\section{Apparent doping of a uniform profile near flat band}

A capacitance--voltage profile turns each bias point into an apparent depth $W$ and an apparent doping $N_{\mathrm{app}}$. For a uniform density $N$ of ionised dopants, with non-degenerate majority carriers and no minority carriers, these are
\begin{equation}\label{eq:result}
\frac{N_{\mathrm{app}}}{N} = \frac{g^3}{g^2 - 2h\,e^{-u}}, \qquad \frac{W}{L_D} = \frac{\sqrt{2h}}{|g|},
\end{equation}
where $u$ is the band bending at the surface in units of the thermal energy, $L_D$ is the Debye length, and
\begin{equation}\label{eq:gh}
g(u) = 1 - e^{-u}, \qquad h(u) = e^{-u} + u - 1 .
\end{equation}
At flat band, $u \to 0$, the apparent doping tends to $3N$ and the apparent depth to $L_D$. We derive this twice. Route 1 finds the static charge from a first integral of Poisson's equation and differentiates it. Route 2 starts from the response to a small signal and solves a differential equation for the capacitance itself.

\subsection{Model and conventions}

The semiconductor is n-type and fills the half-space $x > 0$, with its surface at $x = 0$. Its permittivity is $\varepsilon$ and its temperature is $T$; $q$ is the positive elementary charge and $k$ is Boltzmann's constant. The donors are fully ionised. The electrons obey Boltzmann statistics and are in equilibrium with the bulk, and holes are left out of the charge density. All charges and capacitances are per unit area.

Let $\psi(x)$ be the negative of the electrostatic potential, measured from the bulk, so that $q\psi$ is the upward shift of the band edges. Its surface value $\psi_s$ is positive in depletion and negative in accumulation. The electron density is $n = N e^{-q\psi/kT}$, and Poisson's equation reads $d^2\psi/dx^2 = q(N - n)/\varepsilon$. We use the reduced variables
\begin{equation}\label{eq:scales}
v = \frac{q\psi}{kT}, \qquad u = \frac{q\psi_s}{kT}, \qquad \xi = \frac{x}{L_D}, \qquad L_D = \sqrt{\frac{\varepsilon kT}{q^2 N}} .
\end{equation}
Thus $v(\xi)$ is the local band bending and $u$ is its surface value. A prime means $d/d\xi$, and $g$ and $h$ without an argument are taken at $u$. Poisson's equation becomes
\begin{equation}\label{eq:poisson}
v'' = 1 - e^{-v} = g(v), \qquad v(0) = u, \qquad v,\, v' \to 0 \ \text{as}\ \xi \to \infty .
\end{equation}
Integrating the charge density over depth gives the charge in the semiconductor, and its derivative defines the semiconductor capacitance:
\begin{equation}\label{eq:gauss}
Q = -qNL_D\, v'(0), \qquad C_s = \frac{dQ}{d\psi_s} .
\end{equation}
For a p-type semiconductor, read $N$ as the acceptor density, $\psi$ as the potential itself and $Q$ as the negative of the semiconductor charge. Equations \eqref{eq:poisson} and \eqref{eq:gauss} then stand unchanged, and so does the result.

The profiling formulas come from the depletion approximation, in which the semiconductor is empty of electrons up to a sharp edge at depth $W$ and neutral beyond it. Moving that edge by $dW$ uncovers the charge $dQ = qN\,dW$ and changes the band bending by $d\psi_s = W\,dQ/\varepsilon$. In that picture $C_s = \varepsilon/W$ and $d(C_s^{-2})/d\psi_s = 2/(q\varepsilon N)$. We take these two relations as the definitions of the apparent quantities at any bias:
\begin{equation}\label{eq:defs}
W = \frac{\varepsilon}{C_s}, \qquad N_{\mathrm{app}} = \frac{2}{q\varepsilon} \left[ \frac{d(C_s^{-2})}{d\psi_s} \right]^{-1} .
\end{equation}
With the reduced depth $w = W/L_D$ and the scales \eqref{eq:scales}, the second definition becomes
\begin{equation}\label{eq:slope}
\frac{N}{N_{\mathrm{app}}} = \frac{1}{2} \frac{d(w^2)}{du} .
\end{equation}
Each route therefore has to supply $w^2$ and its slope as functions of $u$.

\subsection{Removing the oxide capacitance}

In a MOS capacitor we take the oxide to be a constant capacitance $C_{\mathrm{ox}}$, with no interface or oxide charge that changes with bias. Let $V = V_{\mathrm{FB}} - V_G$ be the gate voltage $V_G$ measured from its flat-band value $V_{\mathrm{FB}}$, with the sign chosen so that $V > 0$ depletes the n-type substrate. The voltage divides between the semiconductor and the oxide, so the terminal capacitance $C = dQ/dV$ follows from
\begin{equation}\label{eq:mos}
V = \psi_s + \frac{Q}{C_{\mathrm{ox}}}, \qquad \frac{1}{C} = \frac{1}{C_s} + \frac{1}{C_{\mathrm{ox}}} .
\end{equation}
The apparent depth is then $W = \varepsilon\,(1/C - 1/C_{\mathrm{ox}})$. For the slope we use $dV = dQ/C$ and $d\psi_s = dQ/C_s$, and the fact that $1/C$ and $1/C_s$ differ by a constant:
\begin{equation}\label{eq:invariant}
\frac{d(C^{-2})}{dV} = 2\,\frac{d(C^{-1})}{dQ} = 2\,\frac{d(C_s^{-1})}{dQ} = \frac{d(C_s^{-2})}{d\psi_s} .
\end{equation}
The same $N_{\mathrm{app}}$ thus results from the terminal pair $(C, V)$ and from the semiconductor pair $(C_s, \psi_s)$. If the oxide is removed from the capacitance, it must also be removed from the voltage. Since $dV/d\psi_s = 1 + C_s/C_{\mathrm{ox}}$, differentiating $C_s^{-2}$ with respect to $V$ in \eqref{eq:defs} would return
\begin{equation}\label{eq:mixed}
N_{\mathrm{mixed}} = N_{\mathrm{app}} \left( 1 + \frac{C_s}{C_{\mathrm{ox}}} \right) .
\end{equation}
By \eqref{eq:invariant}, both derivations can work with the semiconductor alone.

\subsection{Route 1: first integral and static charge}

\paragraph{The field.} Multiply \eqref{eq:poisson} by $v'$. Because $dh/dv = g(v)$, both sides become derivatives with respect to depth:
\begin{equation}
\frac{d}{d\xi} \left( \frac{v'^2}{2} \right) = g(v)\,v' = \frac{d}{d\xi}\, h(v) .
\end{equation}
In the bulk $v$ and $v'$ vanish, and $h(0) = 0$. The constant of integration is therefore zero, and
\begin{equation}\label{eq:first}
v'^2 = 2h(v) .
\end{equation}
The function $h$ is positive for $v \neq 0$, since it starts from zero and its derivative $g(v)$ has the sign of $v$.

To choose the root, take $u \neq 0$. If $v$ vanished at a finite depth, \eqref{eq:first} would make $v'$ vanish there too, and the solution of \eqref{eq:poisson} with these initial values is zero everywhere. Hence $v$ keeps the sign of $u$, and $v'$ has no zero. Since $v$ must tend to zero, $v'$ has the sign opposite to $u$:
\begin{equation}\label{eq:profile}
v' = -\operatorname{sgn}(u) \sqrt{2h(v)}, \qquad \xi = \operatorname{sgn}(u) \int_v^u \frac{dt}{\sqrt{2h(t)}} .
\end{equation}
For small $t$ we have $2h(t) = t^2 + O(t^3)$, so the integral grows without bound as $v \to 0$. Equation \eqref{eq:profile} thus defines the static solution on the whole half-space.

\paragraph{The charge and the capacitance.} Inserting the surface value of $v'$ into \eqref{eq:gauss} gives
\begin{equation}\label{eq:charge}
Q = \operatorname{sgn}(u)\, qNL_D \sqrt{2h} .
\end{equation}
This equals $qNL_D\, u \sqrt{2h/u^2}$, and $2h/u^2$ is smooth and positive, so the charge passes smoothly through flat band. Differentiate with $d/d\psi_s = (q/kT)\,d/du$, and use $q^2 N L_D/kT = \varepsilon/L_D$ and $\operatorname{sgn}(u)\,g = |g|$:
\begin{equation}\label{eq:cap}
C_s = \frac{\varepsilon}{L_D} \frac{|g|}{\sqrt{2h}}, \qquad w^2 = \frac{2h}{g^2} .
\end{equation}
This is the apparent depth in \eqref{eq:result}.

\paragraph{The slope.} With $dh/du = g$ and $dg/du = e^{-u}$, a second differentiation gives
\begin{equation}\label{eq:route1}
\frac{1}{2} \frac{d(w^2)}{du} = \frac{1}{g} - \frac{2h\,e^{-u}}{g^3} = \frac{g^2 - 2h\,e^{-u}}{g^3} .
\end{equation}
By \eqref{eq:slope} this is $N/N_{\mathrm{app}}$, and its reciprocal is the apparent doping in \eqref{eq:result}.

\paragraph{Flat band.} The numerator and the denominator of \eqref{eq:route1} both vanish at $u = 0$, so we expand them:
\begin{align}
g^2 &= u^2 - u^3 + \tfrac{7}{12} u^4 + O(u^5), \\
2h\,e^{-u} &= u^2 - \tfrac{4}{3} u^3 + \tfrac{11}{12} u^4 + O(u^5), \\
g^3 &= u^3 - \tfrac{3}{2} u^4 + O(u^5) .
\end{align}
The quadratic terms cancel in the difference of the first two lines, which leaves $\tfrac{1}{3} u^3 (1 - u) + O(u^5)$. Dividing the third line by this difference gives
\begin{equation}\label{eq:flat}
\frac{N_{\mathrm{app}}}{N} = 3 - \frac{3}{2}\,u + O(u^2) .
\end{equation}
Both $2h$ and $g^2$ begin with $u^2$, so \eqref{eq:cap} gives $w \to 1$. At flat band the apparent doping is $3N$, the apparent depth is $L_D$ and the semiconductor capacitance is $\varepsilon/L_D$.

\subsection{Route 2: small-signal response and a Riccati equation}

This route starts again from \eqref{eq:poisson} and uses none of the equations of Route 1. Its premises are that a static solution exists, that it is differentiable with respect to $u$, and that the capacitance is continuous at flat band.

\paragraph{The linear problem.} Change the surface band bending by an infinitesimal $\delta u$, and write the response as $\delta v = \phi(\xi)\,\delta u$. The donor charge does not respond, and the electron density changes by $-N e^{-v}\,\delta v$. Linearising \eqref{eq:poisson} gives
\begin{equation}\label{eq:linear}
\phi'' = e^{-v} \phi, \qquad \phi(0) = 1, \qquad \phi,\, \phi' \to 0 \ \text{as}\ \xi \to \infty .
\end{equation}
Call a solution of this differential equation decaying if it and its derivative vanish at infinite depth. Multiplying the equation by $\phi$ and integrating by parts from $\xi$ to infinity shows that a decaying solution obeys
\begin{equation}\label{eq:positive}
-\phi\,\phi' = \int_\xi^\infty \left( \phi'^2 + e^{-v} \phi^2 \right) d\xi .
\end{equation}
The right side is positive unless $\phi$ is identically zero. For a nonzero decaying solution, therefore, $\phi$ and $\phi'$ have opposite signs and no zeros. It also follows that any two decaying solutions are proportional, because a combination of them that vanishes at the surface must vanish everywhere.

\paragraph{The capacitance behind a plane.} Consider the material beyond the plane at $\xi$. By Gauss's law its charge changes by $-qNL_D\,\phi'\,\delta u$, while $\psi$ at the plane changes by $(kT/q)\,\phi\,\delta u$. The ratio of the two is the capacitance of that material, which we write as $\varepsilon/(L_D z)$ with
\begin{equation}\label{eq:z}
z(\xi) = -\frac{\phi}{\phi'} .
\end{equation}
By \eqref{eq:positive}, $z$ is finite and positive. At the surface the capacitance is $C_s$, so $z(0) = w$. Differentiating \eqref{eq:z} gives $z' = -1 + \phi\,\phi''/\phi'^2$, and with \eqref{eq:linear} this is the Riccati equation
\begin{equation}\label{eq:riccati}
z' = e^{-v} z^2 - 1 .
\end{equation}

\paragraph{From depth to bias.} Two consequences of uniform doping turn \eqref{eq:riccati} into an equation in $u$.

First, the static solution is fixed by its surface value. Let $v_1$ and $v_2$ solve \eqref{eq:poisson} with the same $u$, and let $\Delta = v_1 - v_2$. Because $g$ is increasing, $\Delta\,\Delta'' = \Delta\,[g(v_1) - g(v_2)] \geq 0$. Integration by parts over the half-space then gives $-\int_0^\infty \Delta'^2\,d\xi \geq 0$, so $\Delta$ is constant and hence zero. Now the differential equation in \eqref{eq:poisson} does not contain $\xi$ explicitly. The material beyond any plane is therefore a copy of the whole sample, biased to the band bending $v(\xi)$, and it has the capacitance of that copy:
\begin{equation}\label{eq:embed}
z(\xi) = w\bigl(v(\xi)\bigr), \qquad z'(0) = \frac{dw}{du}\, v'(0) .
\end{equation}

Second, differentiating \eqref{eq:poisson} with respect to depth gives $(v')'' = e^{-v}\,v'$. Thus $v'$ solves the differential equation in \eqref{eq:linear}, and it decays, since $v'$ and $v'' = g(v)$ both vanish in the bulk. For $u \neq 0$ it is a nonzero multiple of $\phi$ and may replace $\phi$ in \eqref{eq:z}. This gives $z = -v'/v'' = -v'/g(v)$, and at the surface
\begin{equation}\label{eq:shift}
v'(0) = -g\,w .
\end{equation}

Evaluate \eqref{eq:riccati} at the surface and insert \eqref{eq:embed} and \eqref{eq:shift}. The outcome is $-g\,w\,dw/du = e^{-u} w^2 - 1$, which is linear in $y = w^2$:
\begin{equation}\label{eq:ode}
\frac{g}{2} \frac{dy}{du} + e^{-u} y = 1 .
\end{equation}
By \eqref{eq:slope} the derivative in this equation is the profiling slope. Before solving it, we therefore have an algebraic relation between the apparent doping and the apparent depth:
\begin{equation}\label{eq:algebraic}
\frac{N_{\mathrm{app}}}{N} = \frac{g}{1 - e^{-u} w^2} .
\end{equation}

\paragraph{The solution.} Multiply \eqref{eq:ode} by $2g$. Since $dg/du = e^{-u}$, the left side becomes the derivative of $g^2 y$, so
\begin{equation}\label{eq:general}
\frac{d}{du} \left( g^2 y \right) = 2g, \qquad y = \frac{2h + K}{g^2} .
\end{equation}
The constant $K$ has to be fixed separately for each sign of $u$, because \eqref{eq:ode} is singular where $g = 0$. At flat band the static solution is $v = 0$, the solution of \eqref{eq:linear} is $\phi = e^{-\xi}$, and \eqref{eq:z} gives $w = 1$. The apparent depth at flat band is thus the decay length $L_D$ of the small signal. A nonzero $K$ would make $y$ diverge as $K/u^2$, so continuity of the capacitance requires $K = 0$ on both sides. Then $w^2 = 2h/g^2$, and \eqref{eq:algebraic} becomes
\begin{equation}
\frac{N_{\mathrm{app}}}{N} = \frac{g}{1 - 2h\,e^{-u}/g^2} = \frac{g^3}{g^2 - 2h\,e^{-u}},
\end{equation}
which completes the second derivation of \eqref{eq:result}.

\paragraph{Flat band.} The factor 3 can be read directly from \eqref{eq:ode}. Insert $y = 1 + y_1 u + y_2 u^2 + \dots$ and collect the terms in $u$ and in $u^2$:
\begin{equation}
\tfrac{3}{2}\,y_1 - 1 = 0, \qquad 2y_2 - \tfrac{5}{4}\,y_1 + \tfrac{1}{2} = 0 .
\end{equation}
Hence $y_1 = 2/3$ and $y_2 = 1/6$. Equation \eqref{eq:slope} gives $N/N_{\mathrm{app}} = 1/3 + u/6 + O(u^2)$, whose reciprocal agrees with \eqref{eq:flat} in both the limit and the slope.

\subsection{Sign and range of the error}

Multiplying out the denominator in \eqref{eq:result} gives $g^2 - 2h\,e^{-u} = 2e^{-u} (\sinh u - u)$. The relative error of the apparent doping is therefore
\begin{equation}\label{eq:excess}
\frac{N_{\mathrm{app}}}{N} - 1 = \frac{2u - 3 + 4e^{-u} - e^{-2u}}{2(\sinh u - u)} .
\end{equation}
The numerator and the denominator vanish at $u = 0$, and their derivatives are $4e^{-u} (\cosh u - 1)$ and $2(\cosh u - 1)$. Writing each as the integral of its derivative, we obtain
\begin{equation}\label{eq:mean}
\frac{N_{\mathrm{app}}}{N} = 1 + 2M, \qquad M = \frac{\int_0^u e^{-t} (\cosh t - 1)\,dt}{\int_0^u (\cosh t - 1)\,dt} .
\end{equation}
Here $M$ is a mean of $e^{-t}$ between $0$ and $u$ with a non-negative weight. It is positive, so the profile overestimates the doping at every bias. It lies between 0 and 1 in depletion and exceeds 1 in accumulation. Its derivative is
\begin{equation}
\frac{dM}{du} = \frac{(\cosh u - 1)(e^{-u} - M)}{\sinh u - u} .
\end{equation}
For $u > 0$ we have $e^{-u} < M$ and a positive denominator, and for $u < 0$ both signs reverse. Thus $N_{\mathrm{app}}$ decreases monotonically with $u$. By \eqref{eq:slope}, $W$ increases with $u$, so a uniform sample yields an apparent profile that falls monotonically with depth.

For $u \to \infty$ the difference $w^2 - 2(u - 1)$ tends to zero, and \eqref{eq:excess} gives
\begin{equation}\label{eq:tail}
\frac{N_{\mathrm{app}}}{N} - 1 \sim (2u - 3)\,e^{-u} \sim (w^2 - 1) \exp\left( -1 - \frac{w^2}{2} \right),
\end{equation}
where $\sim$ means that the ratio of the two sides tends to 1. The apparent doping therefore approaches $N$ from above as the depletion deepens.

What profile does a uniform sample appear to have? The plot shows $N_{\mathrm{app}}/N$ against $W/L_D$ from \eqref{eq:result}, a curve that in these units is the same for every doping and temperature, together with the asymptotic form \eqref{eq:tail}. The apparent doping falls steeply through accumulation, passes $3N$ at $W = L_D$, and comes within one tenth of the true value only beyond $W = 2.54\,L_D$, where the asymptotic form follows it closely.

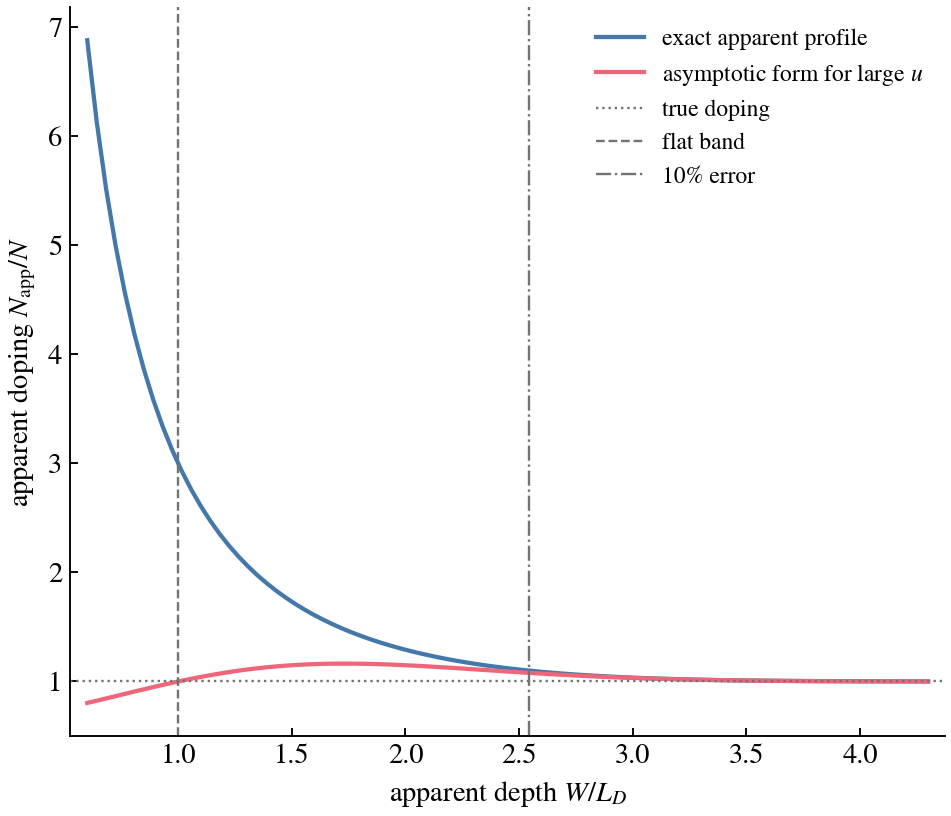

\subsection{A silicon MOS capacitor}

Take n-type silicon with $N = 1.0 \times 10^{15}\ \mathrm{cm^{-3}}$ at $T = 300$~K, and the static relative permittivity $11.7$ (compiled value, Ioffe Institute). Then $kT/q = 25.9$~mV, the Debye length is $L_D = 129$~nm, and the semiconductor capacitance at flat band is $\varepsilon/L_D = 80.1\ \mathrm{nF/cm^2}$. The flat-band point of the profile lies at a depth of $129$~nm and shows an apparent doping of $3.0 \times 10^{15}\ \mathrm{cm^{-3}}$.

For the gate dielectric we use a model oxide with an assumed thickness of $20$~nm and an assumed relative permittivity of $4$, so that $C_{\mathrm{ox}} = 177\ \mathrm{nF/cm^2}$. The table follows from \eqref{eq:result}, \eqref{eq:mos} and \eqref{eq:charge}. The columns $V$ and $C/C_{\mathrm{ox}}$ belong to this model oxide; the others do not depend on it.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$u$ & $\psi_s$ (mV) & $V$ (mV) & $C/C_{\mathrm{ox}}$ & $W$ (nm) & $N_{\mathrm{app}}/N$ \\
\hline
$-1$ & $-25.9$ & $-39.9$ & $0.393$ & $90.2$ & $5.326$ \\
$0$ & $0$ & $0$ & $0.312$ & $129.3$ & $3$ \\
$1$ & $25.9$ & $35.9$ & $0.250$ & $175.4$ & $1.959$ \\
$2$ & $51.7$ & $69.3$ & $0.206$ & $225.3$ & $1.468$ \\
$4$ & $103.4$ & $132.1$ & $0.153$ & $323.6$ & $1.109$ \\
$8$ & $206.8$ & $250.6$ & $0.108$ & $483.9$ & $1.004$ \\
\hline
\end{tabular}
\end{center}

Solving \eqref{eq:excess} numerically, the relative error falls to one tenth at $u = 4.11$, where $W = 2.54\,L_D = 329$~nm. It falls to one hundredth at $u = 7.02$, where $W = 3.47\,L_D = 449$~nm. By monotonicity it is smaller at all greater depths. With the model oxide, the mixed derivative of \eqref{eq:mixed} would give $4.36\,N$ at flat band in place of $3N$.

\subsection{What each route assumes}

\paragraph{Shared premises.} Both routes rest on \eqref{eq:poisson} and \eqref{eq:defs}, so the result holds over the range of bias in which the following premises hold.
\begin{enumerate}
\item The sample is planar and semi-infinite, with constant permittivity and temperature and a neutral, field-free bulk.
\item The dopants are uniform and fully ionised up to the surface.
\item The majority carriers are non-degenerate at every depth, including the surface, where their density is $N e^{-u}$.
\item The majority carriers stay in equilibrium with the bulk under both the bias and the signal, and the capacitance is the response to a signal of vanishing amplitude.
\item Minority carriers and traps contribute neither static nor signal charge, and the oxide is a constant series capacitance.
\end{enumerate}

\paragraph{Route 1.} Uniformity is used in the first step. For a donor density $N\nu(\xi)$ with $\nu \to 1$ in the bulk, Poisson's equation is $v'' = \nu - e^{-v}$, and the same integration gives
\begin{equation}
\frac{v'(0)^2}{2} = h(u) - \int_0^\infty (\nu - 1)\,v'\,d\xi .
\end{equation}
The added term involves the whole potential profile, and \eqref{eq:charge} rests on its vanishing. The constant of integration is fixed in space, by the field-free bulk. Equilibrium under the signal enters when the capacitance is identified with the derivative of the static charge. The existence of the static solution and its smoothness at flat band are not separate premises here, since \eqref{eq:profile} and \eqref{eq:charge} establish them.

\paragraph{Route 2.} This route takes as premises the existence of the static solution and its differentiability with respect to $u$. Equilibrium under the signal enters in the linearised electron density. A fixed donor density drops out on linearisation, so \eqref{eq:linear} and \eqref{eq:riccati} hold for any fixed doping profile, with the corresponding $v$. Uniformity enters afterwards, in two places: in \eqref{eq:embed}, where the material behind a plane is a copy of the sample, and in \eqref{eq:shift}, where the signal is a rigid shift of the static profile. The constant $K$ is fixed in bias, by the premise that the capacitance is continuous at flat band.

\paragraph{The role of the statistics.} In both routes the carrier statistics enter through $g$ and its derivative. Let the electron density be $n = N f(v)$, with $f$ smooth, $df/dv < 0$ and $f(0) = 1$, and keep $L_D$ of \eqref{eq:scales} as the unit of length. With $g = 1 - f$ and $h = \int_0^u g(t)\,dt$, the factor $e^{-u}$ in \eqref{eq:route1} and \eqref{eq:ode} is replaced by $dg/du$. Both routes then give
\begin{equation}
w^2 = \frac{2h}{g^2}, \qquad \frac{N_{\mathrm{app}}}{N} = \frac{g^3}{g^2 - 2h\,dg/du} .
\end{equation}
Write $f(u) = 1 - au + bu^2/2 + O(u^3)$, with $a > 0$ and $b \neq 0$. Then $w^2 = 1/a + 2bu/(3a^2) + O(u^2)$, and at flat band
\begin{equation}
W = \frac{L_D}{\sqrt{a}}, \qquad \frac{N_{\mathrm{app}}}{N} = \frac{3a^2}{b} .
\end{equation}
Boltzmann statistics have $a = b = 1$, which makes the apparent depth one Debye length and the apparent doping three times the true one.